# A wrong turn on the Bethe lattice: using $t^r$ below $T_c$

## Model

We model a clustering fcc alloy by a loop-free Bethe lattice with coordination $z$ = 12. Spins $s_i=\pm1$ label A and B atoms:

$$H=-J\sum_{\langle ij\rangle}s_is_j-h\sum_i s_i,\qquad J>0.$$

Results are taken at $h=0$. Write $K=J/kT$, $t=\tanh K$, $m=\langle s_i\rangle$, $c_i=(1+s_i)/2$ and $C(r)=\langle s_0s_r\rangle-m^2$. There are $z(z-1)^{r-1}$ sites $r$ bonds away, so the susceptibility $\chi=\partial m/\partial h$ and the concentration fluctuation $S=\sum_j\mathrm{cov}(c_0,c_j)$ obey

$$4S=kT\chi=C(0)+\sum_{r\ge1}z(z-1)^{r-1}C(r).\tag{1}$$

We want $S$ in the A-rich phase at $T/T_c$ = 0.9, where $T_c$ satisfies $(z-1)t=1$.

## The attempt (wrong)

1. Without loops, $s_0s_r$ is a product of $r$ independent bond variables $s_is_j$, each of mean $t$. Hence $C(r)=t^r$.
2. The geometric series (1) then gives
$$kT\chi=\frac{1+t}{1-(z-1)t}.\tag{2}$$
3. Therefore $S$ = −2.49 (**wrong**).

## The symptom

Every term of the series is positive, yet the answer is negative. The ratio of the series is $(z-1)t$ = 1.11, above 1: it diverges, and (2) is not its sum.

## The faulty line

Line 1 treats the bonds as independent and sets $m=0$. This holds when the side branches exert no field on the path. In the ordered phase they do exert one.

## The mended derivation

Let $x$ be the field, in units of $kT$, that $z-1$ branches exert on a site, with the boundary chosen to make $x$ uniform. Summing over a neighbour of spin $s$ gives $2\cosh(Ks+x)\propto e^{us}$, so

$$x=(z-1)u,\qquad u=\operatorname{artanh}(ty),\qquad y=\tanh x.\tag{3}$$

The slope

$$\lambda=\frac{du}{dx}=\frac{t(1-y^2)}{1-t^2y^2}$$

falls from $t$ as $x$ grows from zero, so the bounded function $u$ is concave for $x>0$. A positive root of (3), the A-rich phase, therefore exists when $(z-1)t>1$, and concavity gives $(z-1)\lambda<1$ there.

A neighbouring pair has weight proportional to $(1+tss')(1+ys)(1+ys')$, which yields

$$m=\frac{y(1+t)}{1+ty^2},\qquad C(1)=(1-m^2)\lambda.$$

With the side branches summed out, the spins along a path form a Markov chain. Any function of a two-valued spin is linear, so the mean of $s_{r+1}-m$ at given $s_r$ is $\lambda(s_r-m)$. Iterating this and summing the now convergent series (1) gives

$$C(r)=(1-m^2)\lambda^r,\qquad kT\chi=(1-m^2)\frac{1+\lambda}{1-(z-1)\lambda}.\tag{4}$$

Above $T_c$, $x=0$, so $\lambda=t$ and (4) reduces to (2).

Put $\epsilon=(z-1)t-1$, proportional to $T_c-T$ to first order. Below $T_c$, inserting $u\simeq tx-t(1-t^2)x^3/3$ into (3) gives $(z-1)\lambda\simeq1-2\epsilon$. Thus $\chi\propto|T-T_c|^{-\gamma}$ with $\gamma=1$ on both sides, while the decay length along a path, $\xi=-1/\ln\lambda$, stays finite at $T_c$: $1/\ln(z-1)$ = 0.417 bonds.

## Size of the error

For the model alloy at $T/T_c$ = 0.9, (3) gives $x$ = 0.585.

| Quantity | Wrong | Mended |
|---|---|---|
| A fraction $(1+m)/2$ | 1/2 | 0.782 |
| $C(1)$ | 0.101 | 0.0500 |
| Series ratio | 1.11 | 0.805 |
| $\xi$ in bonds | 0.436 | 0.383 |
| $S$ | −2.49 | 0.941 |

The wrong $S$ is −2.65 times the mended one. The error persists as $T\to T_c$ from below: the denominators of (2) and (4) become $-\epsilon$ and $2\epsilon$, so this factor tends to $-2$.

The wrong and the mended $S$ stay on opposite sides of zero throughout the ordered range shown, where both are plotted against $T/T_c$ for $z$ = 12 and $h=0$. Toward $T_c$ the mended curve rises steeply while the wrong one plunges; on cooling, the mended $S$ falls toward zero as the phase approaches pure A. The vertical line marks the temperature of the table, $T/T_c$ = 0.9.

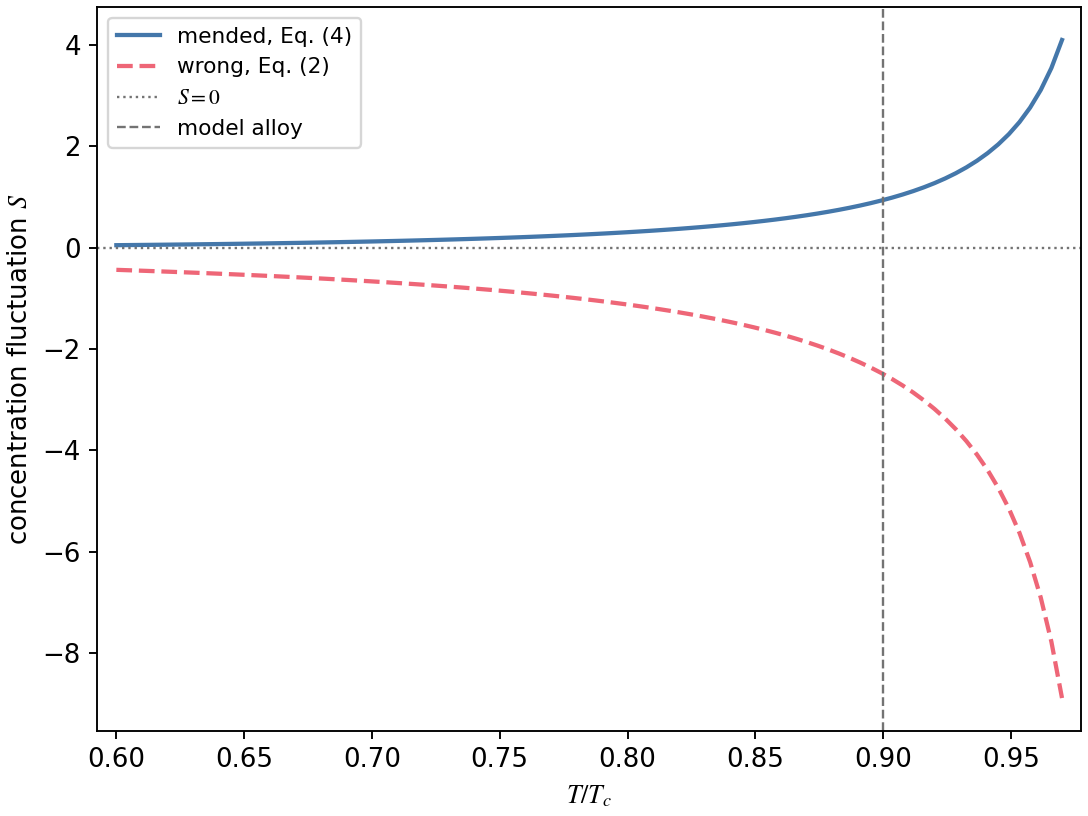

